Tracer leak detection: response time against sensitivity

A leak admits tracer gas at a constant throughput Q into a well-mixed chamber of volume V, which is pumped at speed S. The tracer partial pressure then rises as

p(t) = (Q/S) [1 − exp(−St/V)].

A larger S shortens the time constant V/S and lowers p at every fixed time t > 0. This page derives both statements. It then works out what they mean for three tasks: reaching a detection threshold, clearing the chamber after a test, and telling "tracer on" from "tracer off". The last task has a best pumping speed, which follows from the same formula.

1. Quantities and premises

p is the partial pressure of the tracer in the chamber, in Pa.
V is the chamber volume, in m³.
S is the pumping speed for the tracer at the chamber, in m³/s. It is the volume of chamber gas removed per unit time, measured at chamber pressure and temperature.
Q is the tracer throughput of the leak, in Pa·m³/s. It is the pressure–volume product entering per unit time, referred to the chamber temperature T.
t is the time since tracer began to enter the chamber through the leak.

The derivation uses these premises.

(a) The tracer is an ideal gas at a constant, uniform temperature T. A number N of tracer particles in the chamber therefore gives pV = N kB T, where kB is the Boltzmann constant.

(b) The chamber is well mixed. The partial pressure at the pump port equals p everywhere else in the chamber.

(c) S does not depend on p or t, and no tracer returns from the pump.

(d) Tracer enters at the constant rate Q from t = 0 onward. Q does not depend on p or S.

(e) Walls neither take up nor release tracer.

(f) The detector reads p without delay. It registers a leak when p reaches an assumed threshold p_min, which is the same for all pumping speeds compared.

(g) The chamber holds no tracer at t = 0, so p(0) = 0.

Premise (g) can be relaxed to a steady background. Suppose a constant source Q_b has already produced a steady tracer pressure p_b. Steady means that supply equals removal, so Q_b = S p_b. Once the leak adds Q, the total tracer pressure P obeys V dP/dt = Q_b + Q − SP, by the balance derived in section 2. Inserting P = p_b + p and Q_b = S p_b leaves V dp/dt = Q − Sp, with p(0) = 0. In that case p means the rise above background, and everything below holds for this rise.

2. The balance of tracer particles

Consider a short time dt.

The leak brings in the pressure–volume product Q dt. By the ideal-gas law this is Q dt/(kB T) particles.

The pump removes the gas contained in a volume S dt. By premise (b) the tracer density in that volume is p/(kB T), so the pump removes S p dt/(kB T) particles.

No other process changes the number of tracer particles. Hence

dN = (Q − Sp) dt/(kB T).

Since N = pV/(kB T) with V and T constant, dN = V dp/(kB T). Equating the two expressions and cancelling kB T gives

V dp/dt = Q − Sp.     (1)

Both terms on the right have the unit Pa·m³/s, as does the left side.

3. Solving the balance

Move the pumping term to the left and divide by V:

dp/dt + (S/V) p = Q/V.

Multiply by exp(St/V). By the product rule, the left side becomes the derivative of a single product:

d/dt [p exp(St/V)] = (Q/V) exp(St/V).

Integrate from 0 to t. The lower limit on the left contributes nothing because p(0) = 0:

p(t) exp(St/V) = (Q/V) (V/S) [exp(St/V) − 1].

Multiply by exp(−St/V):

p(t) = (Q/S) [1 − exp(−St/V)].     (2)

The integration left no free constant, so (2) is the one solution that satisfies the premises.

4. Plateau, initial slope and time constant

As t grows without bound, the exponential in (2) tends to zero and the pressure tends to the plateau

p∞ = Q/S.

This is the pressure at which the pump removes tracer as fast as the leak supplies it.

The exponential contains time in the combination t/τ, with

τ = V/S.

The time needed to reach a fraction f of the plateau, with 0 < f < 1, follows from 1 − exp(−t/τ) = f:

t_f = (V/S) ln[1/(1 − f)].     (3)

For a given f, this time is inversely proportional to S. In this sense a larger pumping speed gives a faster response.

The plateau is also inversely proportional to S. Dividing the two quantities removes S:

p∞/τ = Q/V.     (4)

Equation (4) is the trade-off in its shortest form. At fixed Q and V, a time constant shortened by some factor brings a plateau lowered by the same factor.

The ratio Q/V is also the initial slope of the signal. Setting p = 0 in (1) gives dp/dt = Q/V at t = 0. All pumping speeds therefore start with the same slope, and the pump acts on the signal once tracer is present to be removed.

Two bounds follow for t > 0. Write x = St/V. Then

1 − exp(−x) = ∫ from 0 to x of exp(−w) dw,

which is less than x because the integrand is below 1 for w > 0. It is also less than 1, because exp(−x) is positive. Inserting both bounds in (2) gives

p(t) < Qt/V and p(t) < Q/S.     (5)

The first bound is the pressure that would build up with no pumping. The second is the plateau.

5. Why a larger S lowers the signal at every fixed time

In (2) the prefactor Q/S falls with S, while the bracket rises with S. To see which change prevails, write the solution as an integral:

p(t) = (Q/V) ∫ from 0 to t of exp(−Su/V) du.     (6)

Carrying out the integral returns (2). The form also has a direct meaning. The variable u is the time a portion of tracer has already spent since entry, and exp(−Su/V) is the fraction of that portion still in the chamber. The signal is the sum of the surviving portions.

Now compare two speeds S₁ < S₂ at the same Q, V and t. For every u > 0,

exp(−S₂u/V) < exp(−S₁u/V).

The integrand for S₂ is smaller throughout the interval, so its integral is smaller. Hence

p(t; S₂) < p(t; S₁) for every t > 0.     (7)

The two curves start together at t = 0 and do not cross afterwards. The faster-pumped chamber approaches its own plateau sooner, but its pressure stays below that of the slower-pumped chamber.

The size of the loss follows by differentiating (2) with respect to S at fixed t:

∂p/∂S = −(Q/S²) [1 − (1 + x) exp(−x)], with x = St/V.     (8)

Since exp(x) > 1 + x for x > 0, the bracket is positive and the derivative is negative, in agreement with (7).

Multiplying (8) by S/p gives the relative change of signal per relative change of speed. Call its negative n:

n = −(S/p) ∂p/∂S = 1 − x/[exp(x) − 1].     (9)

A small relative increase ε in S lowers the signal by the relative amount nε, to first order in ε.

To see how n depends on x, write [exp(x) − 1]/x as the integral of exp(xs) over s from 0 to 1. This integral equals 1 at x = 0 and grows without bound as x increases. Its reciprocal therefore falls from 1 to 0, and n rises from 0 to 1. At times short compared with V/S, the signal depends weakly on S because little tracer has been pumped away. At times long compared with V/S, the signal approaches the inverse proportionality of the plateau.

6. Reaching a detection threshold

The time to reach a fraction of the plateau and the time to reach a fixed pressure respond to S in opposite ways. The first is given by (3). For the second, set p(t_d) = p_min in (2):

1 − exp(−S t_d/V) = S p_min/Q.

Define y = S p_min/Q. The left side is below 1, so a solution requires y < 1, that is, Q > S p_min. Then

t_d = −(V/S) ln(1 − y).     (10)

The dependence on S becomes visible after replacing 1/S by p_min/(Qy):

t_d = (V p_min/Q) × [−ln(1 − y)/y].

The square bracket equals the integral of 1/(1 − ys) over s from 0 to 1. For each s > 0 the integrand increases with y, so the bracket increases with y and hence with S. Its value tends to 1 as y tends to 0. Therefore:

- t_d is longer than V p_min/Q for every S > 0;
- t_d increases with S;
- t_d grows without bound as S approaches Q/p_min from below.

So a larger pumping speed delays the moment at which a given leak crosses a fixed threshold, even though it shortens the time constant.

The same condition can be solved for the leak. If tracer is applied for a time t, the smallest leak that reaches the threshold by the end of that time is

Q_min(t) = S p_min/[1 − exp(−St/V)].     (11)

By (7), the signal per unit leak falls with S at fixed t. The leak needed to produce p_min therefore rises with S. Applying the bounds (5) to Q = Q_min and p = p_min gives

Q_min(t) > S p_min and Q_min(t) > V p_min/t.

The first bound is set by the pump. The second is set by the chamber volume and the time spent at the test point.

7. Clearing the chamber after a test

Suppose the entry of tracer stops abruptly at t = θ. From then on (1) holds with Q = 0:

V dp/dt = −Sp.

Its solution, starting from the pressure reached at θ, is

p(t) = p(θ) exp[−S(t − θ)/V] for t ≥ θ.     (12)

If p(θ) exceeds p_min, the signal falls back to the threshold after the clearing time

t_c = (V/S) ln[p(θ)/p_min].     (13)

Within the range of S for which p(θ) > p_min, both factors are positive. V/S decreases with S, and by (7) the logarithm does too. The clearing time therefore decreases with S. This is the gain that stands against the loss of signal: the chamber is ready for the next test point sooner.

8. The pumping speed that best separates on from off

An operator can identify a leak by a signal that rises while tracer is applied and drops after it is removed. Let the tracer enter for a time θ and then be absent for an equal time θ. Define the contrast D as the drop in pressure over the second interval:

D = p(θ) − p(2θ).

By (12), p(2θ) = p(θ) exp(−x), where now x = Sθ/V. With (2) this gives

D = (Q/S) [1 − exp(−x)]².     (14)

One factor in square brackets describes the rise, the other the clearing. Replacing S by xV/θ separates the dependence on pumping speed from the rest:

D = (Qθ/V) g(x), with g(x) = [1 − exp(−x)]²/x.     (15)

For small x, 1 − exp(−x) < x gives g(x) < x, so g tends to 0 as x tends to 0. In this limit the tracer stays in the chamber and the signal does not drop. For large x, g(x) < 1/x, so g tends to 0 again. In this limit the signal itself is small. A maximum lies between.

To locate it, differentiate:

g′(x) = [1 − exp(−x)] exp(−x) [1 + 2x − exp(x)]/x².

The factors before the last bracket are positive for x > 0, as is 1/x². The sign of g′ is therefore the sign of 1 + 2x − exp(x), and the maximum satisfies

exp(x) = 1 + 2x.     (16)

Let h(x) = exp(x) − 1 − 2x. It starts at h(0) = 0, and its slope exp(x) − 2 is negative for x < ln 2 and positive for x > ln 2. So h first falls below zero, then rises without bound, and crosses zero once at a positive value x*. Below x* the contrast increases with S; above x* it decreases. Numerically,

x* = 1.256, and the best speed is S* = x* V/θ.     (17)

The best speed is proportional to the chamber volume and inversely proportional to the interval θ. It does not depend on Q or on p_min. This optimum belongs to the contrast D with equal on and off intervals. The signal p(θ) alone has no such optimum, since by (7) it falls with S throughout.

9. Numerical illustration: helium tracer on an etch chamber

Helium from the process-gas supply serves as the tracer. The given conditions are:

- chamber volume V = 50 L;
- pumping speed S = 500 L/s;
- comparison speed, with the pump throttled, S = 100 L/s;
- leak throughput Q = 10⁻⁸ Pa·m³/s;
- tracer interval θ = 0.2 s.

The detection threshold is an assumed parameter of the model, p_min = 10⁻⁸ Pa.

In the lines below, the first value belongs to the full speed and the second to the throttled speed.

Time constant V/S: 0.100 s and 0.500 s.
Time to reach 9/10 of the plateau, from (3): 0.230 s and 1.15 s.
Plateau Q/S: 2.00 × 10⁻⁸ Pa and 1.00 × 10⁻⁷ Pa.
Signal p(θ), from (2): 1.73 × 10⁻⁸ Pa and 3.30 × 10⁻⁸ Pa.
Time to reach the threshold, from (10): 0.0693 s and 0.0527 s.
Smallest leak detected within θ, from (11): 5.78 × 10⁻⁹ Pa·m³/s and 3.03 × 10⁻⁹ Pa·m³/s.
Clearing time, from (13): 0.0548 s and 0.596 s.
Contrast D, from (14): 1.50 × 10⁻⁸ Pa and 1.09 × 10⁻⁸ Pa.

At full speed the chamber reaches its plateau sooner and clears sooner. At the fixed time θ, however, its signal is 0.525 times the throttled signal. It also crosses the threshold later, and the smallest leak it can detect within θ is larger.

The contrast ranks the two speeds the other way round: full speed gives the larger drop between on and off. By (17), the best speed for this interval is S* = 314 L/s, which lies between the two speeds compared. There the contrast reaches 1.63 × 10⁻⁸ Pa. For these conditions, throttling to the comparison speed favours the detection of a small leak within θ, full speed favours a short clearing time, and S* gives the largest on–off contrast.

How do the signal and the on–off contrast depend on the pumping speed? The plot shows p(θ) and D against S, with V = 50 L, Q = 10⁻⁸ Pa·m³/s and θ = 0.2 s held fixed. The signal falls throughout, whereas the contrast rises to a maximum at S* and then falls, drawing close to the signal at high speeds.

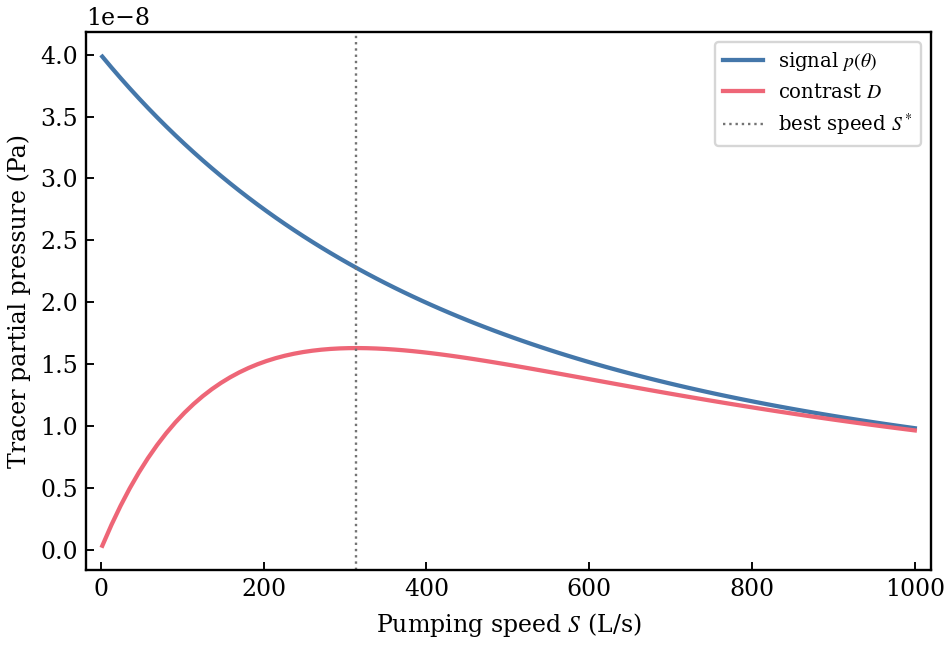

